WATER VAPOUR ENTERING A SEALED WAFER POD
Two routes to the pressure rise and to the time limit

THE RESULT

A dry pod with dry walls is sealed and placed in humid air at time t = 0. Water dissolves in the outer face of the wall, diffuses through it and evaporates into the pod. Let p(t) be the partial pressure of water inside, and pₑ the constant partial pressure outside. After the diffusion transient in the wall, and for a wall that stores little water compared with the pod gas,

p(t) = pₑ {1 − exp[−(t − θ)/τ]}

τ = L V/(P A),   θ = L²/(6D).

Here V is the gas volume, A the wall area, L the wall thickness, P the permeability and D the diffusion coefficient of water in the wall. The time θ is the diffusion lag. For a limit pₘ that is small compared with pₑ and is reached after the transient, the time is

tₘ = θ + L V pₘ/(P A pₑ).

Both routes also give the first correction for water stored in the wall, so the meaning of "stores little" will become precise.

CONVENTIONS

The wall is a flat plate. Its outer face is at x = 0 and its inner face at x = L. The temperature T is constant, the vapour is ideal, and the gas in the pod is well mixed.

Henry's law connects the dissolved concentration c at each face with the vapour pressure there:

c = K p/(R T).

R is the gas constant. K is a pure number: the concentration in the wall divided by the concentration in the vapour touching it. In place of c, use

u(x,t) = R T c(x,t)/K.

This is the vapour pressure that would be in equilibrium with the wall at x. Fick's law and conservation of water give

∂u/∂t = D ∂²u/∂x²,   u(0,t) = pₑ,   u(L,t) = p(t).

The permeability is P = D K, in m²/s. With this convention, the flow into the pod, measured as pressure times volume per time, is −P A ∂u/∂x at x = L. The pod gas therefore obeys

V dp/dt = −P A ∂u/∂x at x = L.

The starting values are u = 0 for 0 < x ≤ L and p = 0.

One pure number compares the wall with the gas:

κ = K A L/V.

It is the water held by a wall in equilibrium with some vapour pressure, divided by the water held by the pod gas at that same pressure. The definitions give two relations used below:

κ τ = L²/D = 6θ,   θ/τ = κ/6.

Pause and predict. If L is doubled while D, K, A and V stay fixed, what happens to τ and to θ?

Since τ is proportional to L and θ to L², τ doubles and θ becomes four times as long.

ROUTE 1: A WEIGHTED WATER BALANCE

The idea is to find the flow at the inner face without solving the diffusion equation. A suitable weighted integral of u does this.

Step 1. Choose the weight.

Define

M(t) = ∫ x u(x,t) dx, from x = 0 to x = L.

Pause and predict. When M is differentiated in time and the diffusion equation is inserted, which boundary terms survive two integrations by parts?

The first integration gives x ∂u/∂x at the two faces, and x removes the outer one. The second gives −u at the two faces. Hence

dM/dt = D [L (∂u/∂x at x = L) − p + pₑ].

The unknown gradient at the outer face has disappeared. Solving for the gradient at the inner face,

−∂u/∂x at x = L  =  (pₑ − p)/L − (1/(D L)) dM/dt.

The first term is the steady permeation gradient. The second subtracts the water that is still filling the wall.

Step 2. Insert this into the gas balance.

Multiply by P A and use P/D = K:

V dp/dt = (P A/L)(pₑ − p) − (K A/L) dM/dt.

Both p and M start at zero. Integrating from 0 to t and dividing by V gives

p(t) + (K A/(L V)) M(t) = (1/τ) ∫ (pₑ − p) dt′, from 0 to t.   (1)

So far nothing has been approximated within the wall model.

Step 3. Use the profile after the transient.

Choose a time t₁ equal to a fixed multiple of L²/D, large enough for the initial transient to have died away. From t₁ onward, take the profile to be the straight line between the two face values:

u = pₑ (1 − x/L) + p x/L.

Pause and predict. Will the outside pressure and the inside pressure enter M with equal weight?

They will not, because the factor x favours the inner side. The integral is

M = L² (pₑ/6 + p/3).

The fraction 1/6 is the origin of the 6 in the lag. Since K A L/V = κ, equation (1) becomes, for t ≥ t₁,

(1 + κ/3) p + κ pₑ/6 = (1/τ) ∫ (pₑ − p) dt′.   (2)

Step 4. Find the rate.

Differentiate (2). The constant term drops out:

(1 + κ/3) τ dp/dt = pₑ − p.

Call the new time constant τ₁. Since κτ/3 = 2θ,

τ₁ = (1 + κ/3) τ = τ + 2θ.

The solution is

p = pₑ [1 − B exp(−t/τ₁)],

with a constant B still to be found.

Step 5. Find the constant.

Pause and predict. Would setting p = 0 at t = 0 in this solution be justified?

It would not, because the solution holds from t₁ onward. The constant must come from (2), which remembers the transient through its integral.

To estimate that integral, return to (1). Concentrations are not negative, so p ≥ 0 and M ≥ 0. Equation (1) then gives

p(t) ≤ pₑ t/τ.

It follows that (1/τ) ∫ p dt′ from 0 to t₁ is at most pₑ t₁²/(2τ²). Because t₁ is a fixed multiple of L²/D = κτ, this is of order κ² pₑ. To first order in κ, equation (2) at t₁ therefore reads

p(t₁) = pₑ (t₁/τ − κ/6) = pₑ (t₁ − θ)/τ.

The term (κ/3) p(t₁) was also of order κ² and has been dropped. Now match this value to the exponential solution. To first order,

1 − B (1 − t₁/τ) = (t₁ − θ)/τ,

so B = 1 + θ/τ, which equals exp(θ/τ₁) to the same order. The arbitrary time t₁ has cancelled. The result is

p(t) = pₑ {1 − exp[−(t − θ)/(τ + 2θ)]}.   (3)

When κ is small, 2θ = κτ/3 is small compared with τ, and the leading time constant is τ. This is the stated pressure law.

Step 6. Solve for the time limit.

Write r = pₘ/pₑ. From the law with time constant τ,

tₘ = θ − τ ln(1 − r).

Pause and predict. What remains when r is small?

The series −ln(1 − r) = r + r²/2 + ... leaves the linear term:

tₘ = θ + τ r = L²/(6D) + L V pₘ/(P A pₑ).

Two omitted terms can now be compared with the lag that was kept. Storage in the wall adds 2θr to leading order, which is 2r times the lag. The bending of the exponential adds τr²/2, which is 3r²/κ times the lag. Keeping θ in the linear formula is consistent when both 2r and 3r²/κ are small. If the second is not small, keep the logarithm.

ROUTE 2: NORMAL MODES OF WALL AND GAS TOGETHER

This route starts again from the diffusion equation and the gas balance. It does not assume a straight profile. It solves the coupled problem for any κ and takes the small-κ limit at the end.

Step 1. Measure the distance from equilibrium.

Let ξ = x/L and w = pₑ − u. The final state is then w = 0. The equations become

∂w/∂t = (D/L²) ∂²w/∂ξ²,   w = 0 at ξ = 0,

V ∂w/∂t = −(P A/L) ∂w/∂ξ at ξ = 1.

At the start w = pₑ in the wall and in the gas.

Pause and predict. Which space function vanishes at ξ = 0 and keeps its shape while it decays?

It is a sine:

w = sin(βξ) exp(−β² D t/L²).

Step 2. Find the allowed values of β.

Insert the mode into the condition at ξ = 1:

V β² (D/L²) sin β = (P A/L) β cos β.

Divide by β V D/L² and use P = D K:

β sin β = κ cos β, or β tan β = κ.   (4)

Positive solutions are numbered β₁, β₂, and so on. On each interval from (n − 1)π to (n − 1/2)π, the function β tan β rises from zero without bound. Each such interval therefore contains one solution, while tan β ≤ 0 excludes the rest of the axis.

Step 3. Find the right orthogonality.

Pause and predict. Can the integral of two sines over the wall alone be expected to vanish?

The gas belongs to the system as well, so it must contribute. Let f and g be modes with different values β and γ. They satisfy f″ = −β² f and g″ = −γ² g. By (4), f′(1) = β² f(1)/κ and g′(1) = γ² g(1)/κ. Integrating f g″ − g f″ over the wall gives

(β² − γ²) ∫ f g dξ = f(1) g′(1) − g(1) f′(1) = (γ² − β²) f(1) g(1)/κ.

Therefore

∫ f g dξ + f(1) g(1)/κ = 0, from ξ = 0 to ξ = 1.

The integral belongs to the wall and the second term to the gas. With this inner product the problem is self-adjoint, and the expansion theorem for such problems allows the initial state to be written as a sum of the modes.

Step 4. Project the initial state.

The coefficient of a mode is pₑ N/Q, where

N = ∫ sin(βξ) dξ + sin β/κ = (1 − cos β)/β + cos β/β = 1/β,

Q = ∫ sin²(βξ) dξ + sin²β/κ = 1/2 + sin β cos β/(2β).

Equation (4) was used to replace sin β/κ by cos β/β. Evaluating the modes at the inner face gives

p(t) = pₑ [1 − Σ aₙ exp(−βₙ² D t/L²)],

aₙ = 2 sin βₙ/(βₙ + sin βₙ cos βₙ).   (5)

This is the solution of the coupled wall model for any positive κ.

Step 5. Let the transient die.

Pause and predict. For small κ, which modes describe the transient and which one describes the slow filling of the pod?

The first mode has a small β and is slow. All others have βₙ ≥ (n − 1)π. Their amplitudes can be bounded. Equation (4) gives |sin βₙ| ≤ |tan βₙ| = κ/βₙ, and it also gives sin βₙ cos βₙ = βₙ sin²βₙ/κ ≥ 0. Hence

|aₙ| ≤ 2κ/βₙ² ≤ 2κ/[(n − 1)² π²] for n ≥ 2.

The sum of 1/k² over the positive integers is π²/6. Together, the higher modes therefore change p/pₑ by no more than

(κ/3) exp(−π² D t/L²).   (6)

This is the transient. What remains afterwards is the first mode.

Step 6. Expand the slow mode.

For small β,

κ = β tan β = β² + β⁴/3 + ...,

so β₁² = κ − κ²/3 to second order. The time constant of the slow mode is

L²/(D β₁²) = (L²/D)(1/κ + 1/3 + ...) = τ + 2θ + ....

Pause and predict. If the amplitude a₁ is slightly above 1, does the late exponential appear to start before or after t = 0?

It appears to start after t = 0: a larger remaining deficit means a delay. The expansion of (5) is

a₁ = 1 + β₁²/6 + ....

To first order this is exp(κ/6). Since κ/6 = θ/τ, the amplitude is exp[θ/(τ + 2θ)] to the same order. The first mode therefore gives

p(t) = pₑ {1 − exp[−(t − θ)/(τ + 2θ)]}

through first order in κ. For small κ the leading time constant is τ = L V/(P A), which gives the stated pressure law. Setting p = pₘ and expanding for small pₘ/pₑ yields

tₘ = L²/(6D) + L V pₘ/(P A pₑ).

In this route the lag came from the amplitude of one mode, without the use of a straight profile.

A MODEL POD IN NUMBERS

Take a model of a polypropylene pod with V = 0.03 m³, A = 0.6 m² and L = 2 mm. Let the outside water pressure be 1400 Pa and the limit inside 70 Pa. The wall is given an assumed diffusion coefficient D = 2 × 10⁻¹¹ m²/s and an assumed K = 2. The times below belong to this model.

The permeability is P = DK = 4.00 × 10⁻¹¹ m²/s, and the storage ratio is κ = 0.0800. The two basic times are

τ = 694 h,   θ = 9.26 h.

Pause and predict. With pₘ/pₑ = 0.0500, what are the two parts of the time limit?

The filling part is τpₘ/pₑ = 34.7 h. Adding the lag gives

tₘ = 44.0 h.

The two tests for the linear formula are 2r = 0.100 and 3r²/κ = 0.0938. At this tₘ, the bound (6) on the transient is 1.1 × 10⁻⁵, which is to be compared with r = 0.0500.

The estimates can be set beside the mode sum (5), carried through its first three terms:

Linear formula: 44.0 h
Logarithm with τ: 44.9 h
Logarithm with τ + 2θ: 45.8 h
Mode sum: 45.8 h

The mode sum gives a time 4.0 percent longer than the linear formula. Keeping the logarithm and the wall storage reduces the difference from the mode sum to 0.16 percent.

Step 5 of Route 2, in which the transient dies, is plotted here for the model pod, with κ = 0.0800, θ = 9.26 h and pₑ = 1400 Pa held fixed. The first mode alone starts below zero and crosses it close to t = θ, while the mode sum stays near zero at first and then bends upward. The two curves merge well before the pressure reaches the limit pₘ = 70 Pa.

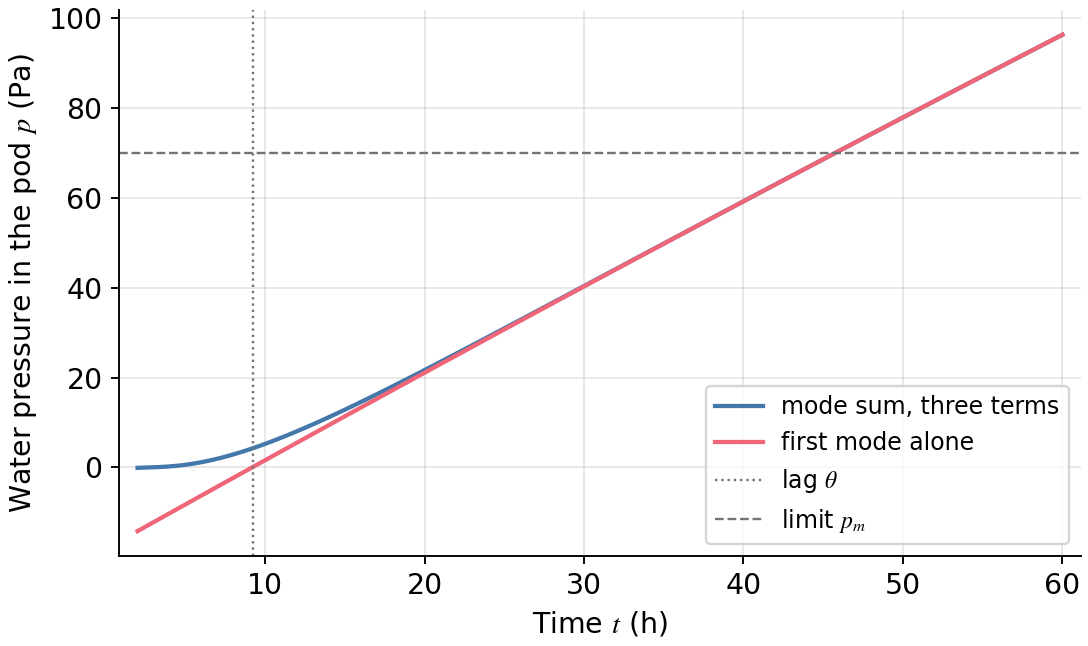

WHAT EACH ROUTE ASSUMES

Shared premises

Both routes use a flat wall, constant T, constant D and K, Henry's law at both faces and a constant outside pressure. The vapour is ideal and the pod gas well mixed. Wall and gas start dry. Water enters through the wall alone, and no other surface in the pod stores or releases it.

Route 1

The weighted balance (1) follows from these premises for any κ. The further steps assume that the profile is a straight line after t₁, and that κ is small enough for terms of order κ² to be dropped. The lag comes from the water needed to build that straight profile.

Route 2

The mode sum (5) also holds for any positive κ. It relies on the expansion theorem for the self-adjoint problem of wall and gas together. The simple law then requires small κ and a time at which the bound (6) is small compared with p/pₑ. The straight profile is not a premise.

The time formula

In both routes, the linear expression for tₘ further requires small pₘ/pₑ and a limit that is reached after the transient. Keeping the lag beside the linear term also requires 3(pₘ/pₑ)²/κ to be small.